\section*{Appendix: Capacitance matching with a series impedance between photodiode and gate}

The capacitance-matching rule for a field-effect front end is derived for a photodiode and a gate that share one circuit node. A flip-chip connection places a conductor between the two. This appendix gives that conductor an inductance and a resistance, derives the changes of the noise and of the optimum transistor size to first order in both, bounds the remainder, and evaluates the result for a model receiver.

\subsection*{Premises and the matching rule}

Signals are small and vary as $\exp(j\omega t)$ with $\omega=2\pi f$. Spectral densities are one-sided and refer to unit interval of $f$, so that a variance is an integral over positive $f$. The circuit has temperature $T$, and $k$ is the Boltzmann constant. The premises are the following.

\begin{enumerate}
\item The photodiode is a current source $i_p$ in parallel with a capacitance $C_D$. Noise carried by the photocurrent is counted as part of $i_p$. The bias network draws no signal current and adds no noise.
\item The transistor has its source and drain at signal ground. Its gate is a noiseless capacitance $C_G$ to ground, and the gate voltage $v_G$ produces the output current $i_o=g_m v_G+i_d$, where $g_m$ is the transconductance.
\item The channel noise current $i_d$ has the white spectral density $4kT\gamma g_m$, which defines the noise factor $\gamma$.
\item The transistor is sized by changing its width at fixed bias per unit width. Both $g_m$ and $C_G$ are proportional to the width, so that $\gamma$ and the angular transit frequency, defined as $\omega_T=g_m/C_G$, stay fixed.
\item The diode and the gate share one node.
\end{enumerate}

Under these premises the photocurrent charges the two capacitances in parallel, and
\begin{equation}
v_G=\frac{i_p}{j\omega\,(C_D+C_G)} .
\label{eq:cm-onenode}
\end{equation}
The input-referred noise current is the photocurrent that would produce the same output as the noise source. For the channel it is $j\omega(C_D+C_G)\,i_d/g_m$. With $g_m=\omega_T C_G$ its spectral density is
\begin{equation}
S=\frac{4kT\gamma\,\omega^2(C_D+C_G)^2}{\omega_T C_G}
 =S_0\left[1+\frac{(C_G-C_D)^2}{4C_DC_G}\right],
\qquad
S_0=\frac{16kT\gamma\,\omega^2C_D}{\omega_T}.
\label{eq:cm-rule}
\end{equation}
The second term in the bracket is non-negative and vanishes at $C_G=C_D$. The noise is therefore smallest for equal capacitances, where it equals $S_0$. This is the matching rule.

\subsection*{Where the single node enters}

Premise 5 is used twice in Eq.~\eqref{eq:cm-rule}. It equates the gate voltage to the diode voltage, which makes the capacitances add in Eq.~\eqref{eq:cm-onenode}. It also leaves the input circuit without a dissipative element, so that the channel is the sole noise source.

We keep premises 1 to 4 and replace premise 5 by a lumped series impedance
\begin{equation}
Z=R+j\omega L
\end{equation}
between the diode and the gate. The resistance $R$ and the inductance $L$ are independent of frequency and of transistor width, and the connection has no capacitance to ground. By the Nyquist theorem in its classical form, valid for $hf\ll kT$ with $h$ the Planck constant, the resistance carries a series noise voltage $v_R$ of spectral density $4kTR$. We take $v_R$ and $i_d$ to be uncorrelated.

Let $v_D$ be the signal voltage on the diode and $i_Z$ the current flowing from the diode to the gate. Kirchhoff's laws give
\begin{equation}
i_p=j\omega C_Dv_D+i_Z,\qquad
v_D-v_G+v_R=Z\,i_Z,\qquad
i_Z=j\omega C_Gv_G .
\label{eq:cm-kirchhoff}
\end{equation}
The last two relations yield $v_D=(1+j\omega C_GZ)\,v_G-v_R$. Inserting this into the first gives
\begin{equation}
v_G=\frac{i_p+j\omega C_Dv_R}{j\omega C_\Sigma},
\qquad
C_\Sigma=C_D+C_G-\omega^2LC_DC_G+j\omega RC_DC_G .
\label{eq:cm-gate}
\end{equation}
The output current is then
\begin{equation}
i_o=\frac{g_m}{j\omega C_\Sigma}
\left[i_p+j\omega C_Dv_R+\frac{j\omega C_\Sigma}{g_m}\,i_d\right].
\label{eq:cm-output}
\end{equation}
The two terms that accompany $i_p$ in the bracket are the input-referred noise currents. Since they are uncorrelated, their spectral densities add:
\begin{equation}
S=4kTR\,\omega^2C_D^2+\frac{4kT\gamma\,\omega^2\,|C_\Sigma|^2}{\omega_TC_G}.
\label{eq:cm-full}
\end{equation}
Each use of premise 5 has left its own correction. The sum $C_D+C_G$ has become the complex quantity $C_\Sigma$, and a thermal term has appeared. The thermal term has the same $\omega^2$ dependence as $S_0$ and does not contain $C_G$, so it raises the minimum without moving it. Setting $R=L=0$ recovers Eq.~\eqref{eq:cm-rule}.

\subsection*{The optimum at one frequency}

Introduce the dimensionless quantities
\begin{equation}
x=\frac{C_G}{C_D},\qquad
a=\omega^2LC_D,\qquad
b=\omega RC_D,\qquad
r=\frac{\omega_TRC_D}{4\gamma}.
\label{eq:cm-parameters}
\end{equation}
Here $r$ is the ratio of the thermal term in Eq.~\eqref{eq:cm-full} to $S_0$. Since $C_\Sigma/C_D=1+(1-a)x+jbx$, the noise becomes
\begin{equation}
\frac{S}{S_0}=r+\frac14\left[\frac1x+2(1-a)+m^2x\right],
\qquad
m=\sqrt{(1-a)^2+b^2}.
\label{eq:cm-scaled}
\end{equation}
We restrict the frequency to $a<1$, below the resonance of $L$ with $C_D$, so that $m>0$. Completing the square in $x$ gives
\begin{equation}
\frac{S}{S_0}=r+\frac{1-a+m}{2}+\frac{(1-mx)^2}{4x}.
\label{eq:cm-square}
\end{equation}
The last term is non-negative and vanishes at $x=1/m$. Hence
\begin{equation}
C_G^{\mathrm{opt}}=\frac{C_D}{m},
\qquad
\frac{S_{\min}}{S_0}=r+\frac{1-a+m}{2}.
\label{eq:cm-spot}
\end{equation}

The admittance that the gate sees on looking back toward the diode is $Y=j\omega C_D/(1+j\omega C_DZ)$, and $|1+j\omega C_DZ|=m$. The optimum therefore satisfies $\omega C_G^{\mathrm{opt}}=|Y|$. The gate admittance is matched in magnitude to the source admittance, and equality of the capacitances is the case $Z=0$ of this condition.

To isolate the first correction, use $m-(1-a)=b^2/(m+1-a)$ together with $m\ge 1-a$. Equation~\eqref{eq:cm-spot} becomes
\begin{equation}
\frac{S_{\min}}{S_0}=1-a+r+\delta,
\qquad
0\le\delta=\frac{b^2}{2(m+1-a)}\le\frac{b^2}{4(1-a)} .
\label{eq:cm-spotfirst}
\end{equation}
The remainder $\delta$ is of second order in $R$. To first order in $L$ and $R$, the relative change of the minimum is $r-a$ and the optimum is $C_G^{\mathrm{opt}}=C_D(1+a)$.

The two first-order terms have opposite signs. The inductance reduces the real part of $C_\Sigma$, which raises the gate voltage per unit photocurrent while leaving $i_d$ unchanged. For $R=0$ and $0<a<1$ the minimum is $S_0(1-a)$, so $S_0$ ceases to be a lower bound once premise 5 is dropped. The resistance acts at first order through its own noise. Its effect on the magnitude of the signal transfer enters through $b^2$.

\subsection*{The optimum for a signal band}

The optimum in Eq.~\eqref{eq:cm-spot} depends on frequency, whereas one transistor width has to serve the whole signal band. The signal transfer in Eq.~\eqref{eq:cm-output} also depends on $C_G$ and $Z$. To compare front ends at equal signal response, we add a premise: a noiseless linear equaliser follows the transistor and makes the overall response to $i_p$ flat for $0<f<B$ and zero above $B$. The input-referred variance $\sigma^2$ is then the integral of $S$ over this band. For the matched single node it is
\begin{equation}
\sigma_0^2=\int_0^BS_0\,df=\frac{16kT\gamma\,C_D\,\omega_B^2B}{3\,\omega_T},
\qquad \omega_B=2\pi B .
\label{eq:cm-sigma0}
\end{equation}

Let $a_B$ and $b_B$ be the values of $a$ and $b$ at the band edge, with $a_B<1$, and put $u=f/B$. Then $a=a_Bu^2$ and $b=b_Bu$. Because $S_0$ is proportional to $u^2$, the ratio $\sigma^2/\sigma_0^2$ is the average of Eq.~\eqref{eq:cm-scaled} over $0<u<1$ with the normalised weight $3u^2$. Denoting this average by a bar, we have
\begin{equation}
\bar a=\frac35\,a_B,\qquad
\overline{a^2}=\frac37\,a_B^2,\qquad
\overline{b^2}=\frac35\,b_B^2 .
\label{eq:cm-moments}
\end{equation}
The constant $r$ is unchanged by averaging. The average of $m^2$ is
\begin{equation}
M^2=(1-\bar a)^2+D,
\qquad
D=\overline{a^2}-\bar a^2+\overline{b^2}
 =\frac{12}{175}\,a_B^2+\frac35\,b_B^2 .
\label{eq:cm-M}
\end{equation}
The averaged expression has the same dependence on $x$ as Eq.~\eqref{eq:cm-scaled}, with $\bar a$ in place of $a$ and the positive root $M$ in place of $m$. Completing the square again gives
\begin{equation}
\frac{\sigma^2}{\sigma_0^2}=r+\frac{1-\bar a+M}{2}+\frac{(1-Mx)^2}{4x}.
\label{eq:cm-band}
\end{equation}
The optimum is $C_G^{\mathrm{opt}}=C_D/M$. The step that led to Eq.~\eqref{eq:cm-spotfirst} now yields
\begin{equation}
\frac{\sigma_{\min}^2}{\sigma_0^2}=1-\bar a+r+\Delta,
\qquad
0\le\Delta=\frac{D}{2(M+1-\bar a)}\le\frac{D}{4(1-\bar a)} .
\label{eq:cm-bandmin}
\end{equation}
Since $D$ is quadratic in $L$ and $R$, the first corrections to the matching rule are
\begin{equation}
\frac{C_G^{\mathrm{opt}}}{C_D}\simeq1+\frac35\,\omega_B^2LC_D,
\qquad
\frac{\sigma_{\min}^2}{\sigma_0^2}\simeq1-\frac35\,\omega_B^2LC_D+\frac{\omega_TRC_D}{4\gamma}.
\label{eq:cm-first}
\end{equation}
The bound on $\Delta$ involves $a_B$ and $b_B$ but not $r$. The second formula therefore holds within that bound even when $r$ is not small.

Two consequences follow. First, a transistor left at the uncorrected size $x=1$ exceeds the minimum by
\begin{equation}
\frac{\sigma^2(x=1)-\sigma_{\min}^2}{\sigma_0^2}=\frac{(1-M)^2}{4},
\label{eq:cm-penalty}
\end{equation}
whose leading term is $\bar a^2/4$. The optimum size moves at first order, but the cost of ignoring that move is of second order. Second, the two first-order changes of the variance cancel when $r=\bar a$, that is, at the resistance
\begin{equation}
R_c=\frac{12}{5}\,\frac{\gamma\,\omega_B^2L}{\omega_T},
\label{eq:cm-even}
\end{equation}
which is independent of $C_D$. To first order the connection lowers the noise for $R<R_c$ and raises it for $R>R_c$.

\subsection*{Size of the correction for a flip-chip receiver}

Consider a flip-chip diode with $C_D=100$~fF and a 28~nm CMOS input at $T=300$~K. We represent the transistor by a model with an assumed transit frequency $\omega_T/2\pi=250$~GHz and an assumed noise factor $\gamma=1$. The connection has an assumed inductance $L=50$~pH and an assumed resistance $R=1$~$\Omega$, and the band extends to an assumed $B=25$~GHz. All figures below belong to this model. At the band edge $hf/kT=0.0040$, which meets the condition for the classical Nyquist formula.

The single-node rule prescribes $C_G=100$~fF and hence $g_m=157$~mS. It gives $S_0=104$~pA$^2$/Hz at the band edge and an rms noise current $\sigma_0=931$~nA.

The parameters of the connection are $a_B=0.123$, $b_B=0.0157$ and $r=0.0393$. By Eq.~\eqref{eq:cm-first}, the inductance lowers the minimum variance by 7.4\% of $\sigma_0^2$ and the resistance raises it by 3.9\%, for a net first-order reduction of 3.5\%. The remainder in Eq.~\eqref{eq:cm-bandmin} is $\Delta=0.032$\%. Including it, the minimum rms noise current is $\sigma_{\min}=915$~nA, which lies 1.7\% below $\sigma_0$.

The optimum gate capacitance rises to 107.4~fF at first order, and to 107.9~fF according to $C_D/M$. Keeping $C_G=C_D$ instead costs 0.13\% of $\sigma_0^2$ by Eq.~\eqref{eq:cm-penalty}. The first-order terms cancel at $R_c=1.88$~$\Omega$. Solving Eq.~\eqref{eq:cm-even} for the bandwidth at $R=1$~$\Omega$ shows that the net first-order change is a reduction for $B$ above 18.2~GHz and an increase below it.

A resistance inside the diode, between its junction capacitance and its terminal, occupies the same place in Eq.~\eqref{eq:cm-kirchhoff} as the resistance of the connection, provided that no capacitance to ground lies between them. It then adds to $R$. Table~\ref{tab:cm} therefore includes two larger assumed totals, 5~$\Omega$ and 20~$\Omega$, together with the lossless case.

\begin{table}[h]
\centering
\caption{Optimum gate capacitance and band-integrated noise of the model receiver at fixed inductance. The last three columns give $\sigma^2/\sigma_0^2$: the first-order minimum from Eq.~\eqref{eq:cm-first}, the full minimum from Eq.~\eqref{eq:cm-bandmin}, and the value of Eq.~\eqref{eq:cm-band} at equal capacitances.}
\label{tab:cm}
\begin{tabular}{cccccc}
\hline
$R$ ($\Omega$) & $r$ & $C_G^{\mathrm{opt}}$ (fF) & first order & minimum & $C_G=C_D$ \\
\hline
0 & 0 & 107.9 & 0.9260 & 0.9263 & 0.9276 \\
1 & 0.0393 & 107.9 & 0.9652 & 0.9656 & 0.9669 \\
5 & 0.1963 & 107.7 & 1.1223 & 1.1236 & 1.1249 \\
20 & 0.7854 & 104.4 & 1.7114 & 1.7274 & 1.7278 \\
\hline
\end{tabular}
\end{table}

Both larger resistances exceed $R_c$, and for both the minimum lies above $\sigma_0^2$. At 20~$\Omega$ the excess is 73\%, of which the remainder $\Delta$ supplies 1.6 percentage points, and the rms noise current is 1224~nA. Across the four rows the minimum variance ranges from 0.93 to 1.73 times the single-node value, while the largest cost of keeping $C_G=C_D$ is 0.13\% of $\sigma_0^2$. In each of these cases the single-node premise causes a larger error in the predicted noise than in the noise lost by sizing the transistor according to the uncorrected rule.

Completing the square in Eq.~\eqref{eq:cm-band} separates the height of the minimum from the cost of missing it. The figure shows this variance against $C_G$ at $C_D=100$~fF and $B=25$~GHz, for the single node and for the four resistances at $L=50$~pH. The marked minima lie below the single-node value for the two resistances under $R_c$ and above it for the other two, but all four are shallow and stay between 104.4 and 107.9~fF, close to $C_D$.

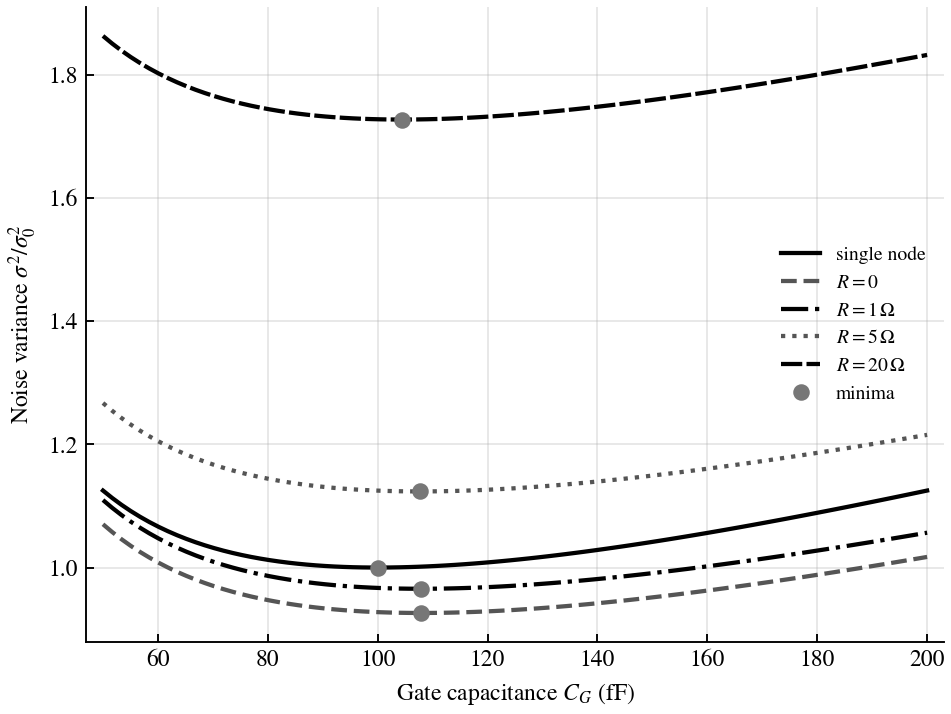

